In a simple model of an oxide at 300 K, protons hop along the field between equivalent sites, over barriers whose tops stay midway. The figure compares their drift velocity $v$ with $v_{\rm lin}$, the velocity obtained by extending the low-field proportionality to every field.

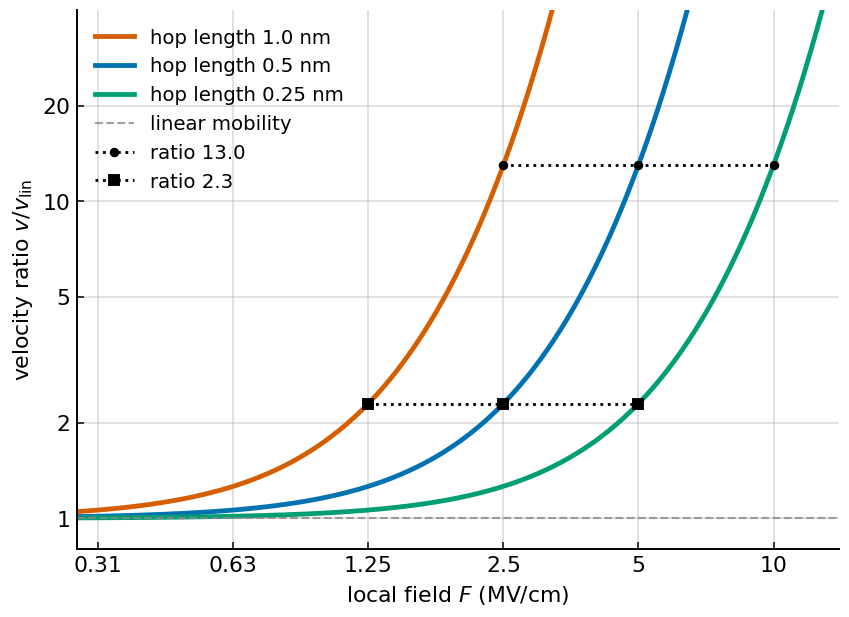

**Exercise.** Another oxide has a hop length of 0.4 nm. Estimate the field at which $v/v_{\rm lin}=5$, first at 300 K, then at 600 K.

**Solution.** Follow the horizontal grid line at 5. It meets the blue curve near 3.7 MV/cm, the orange one at half that field and the teal one at twice it. The product of field $F$ and hop length $a$ is therefore the same at all three crossings:

$$Fa\approx3.7\times0.5=1.85\ \text{MV/cm·nm}.$$

For the new oxide at 300 K,

$$F\approx\frac{1.85}{0.4}\approx4.6\ \text{MV/cm}.$$

With proton charge $q$, the work per hop is $qFa\approx0.185$ eV. Half of it lowers the forward barrier and half raises the backward one. Boltzmann factors compare these shifts with the thermal energy $kT$, so the velocity ratio depends only on $qFa/kT$. The zero-field hopping rate cancels.

At 600 K, $kT$ is doubled, so the field must double too, to about 9 MV/cm. Heating speeds up the hops, yet it extends the range of nearly linear drift.